# Finding the softest phonon in a slope

An electron at the bottom of its band has no energy to give away, so it can't emit a phonon. It can only absorb one that heat has already supplied. In the cold, the number of phonons of energy $E$ falls as $e^{-E/kT}$. The logarithm of the collision rate, drawn against $1/kT$, should then be a straight line of slope $-E$.

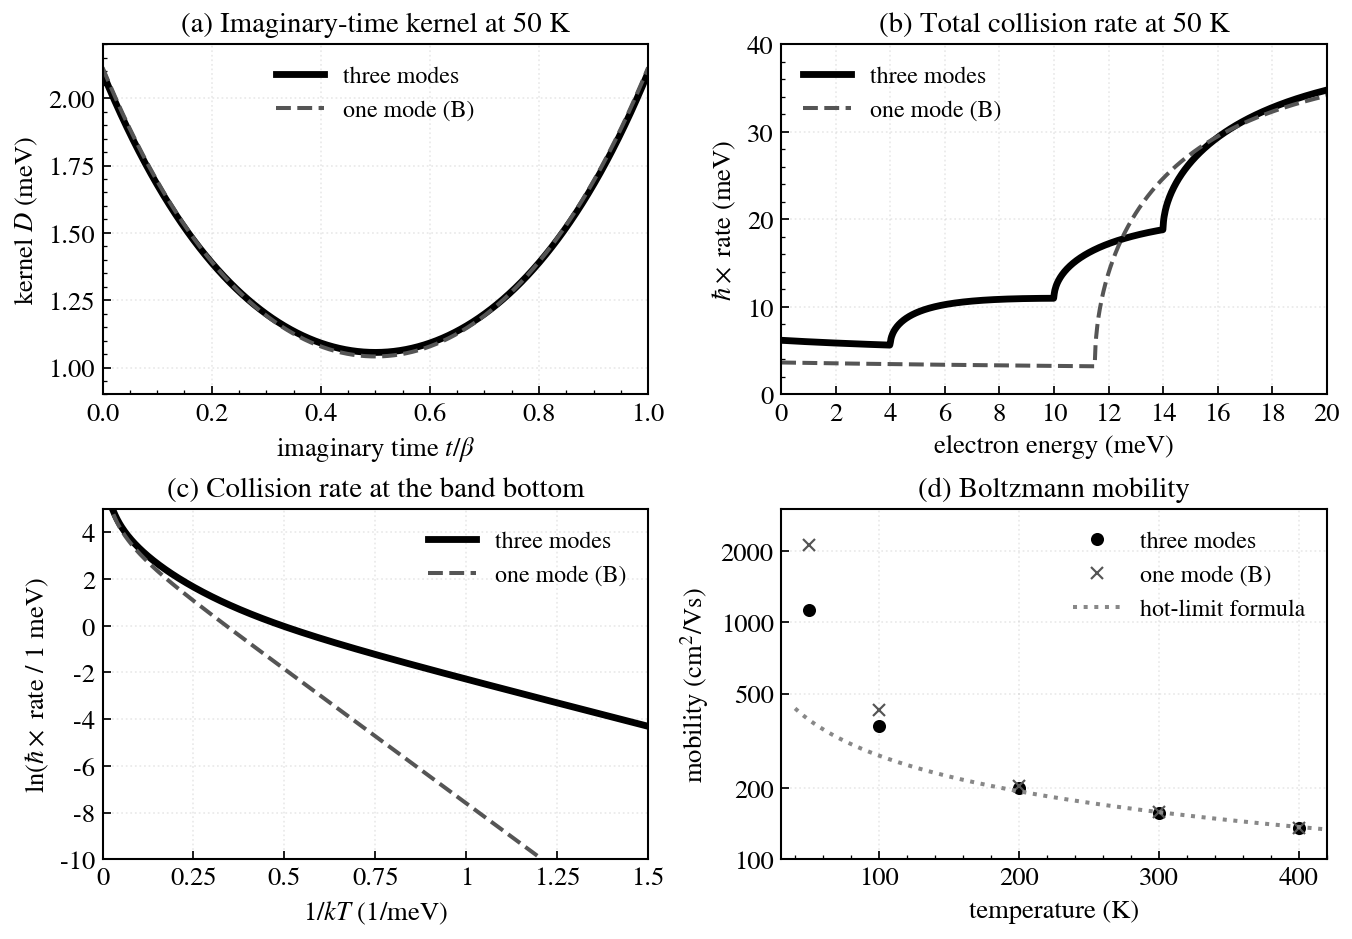

The solid curve in (c) belongs to a model electron coupled to three polar phonons, with fixed energies typical of lead-halide perovskites. It bends on the left, but so does the dashed curve, which has only one phonon energy: in the heat, phonon numbers follow $1/(e^{E/kT}-1)$, not a pure exponential. Towards the right that difference fades and the higher-energy phonons die out first, leaving a straight tail. From $1/kT = 1$ to $1.5$ per meV it drops by about 2, so the softest phonon has $E \approx 2/0.5 = 4$ meV. Panel (b) offers a check: find the energy where the solid curve first turns sharply upwards, as emission becomes possible.

The tail's height holds a second parameter, the dimensionless coupling $\alpha$. In the cold, golden-rule scattering gives

$$\hbar \times \text{rate} = 2\alpha E\,e^{-E/kT}.$$

Extend the tail back to $1/kT = 0$: $-4.3 + 4 \times 1.5 = 1.7$. Hence $2\alpha E \approx e^{1.7} \approx 5.5$ meV, and $\alpha \approx 5.5/8 \approx 0.7$.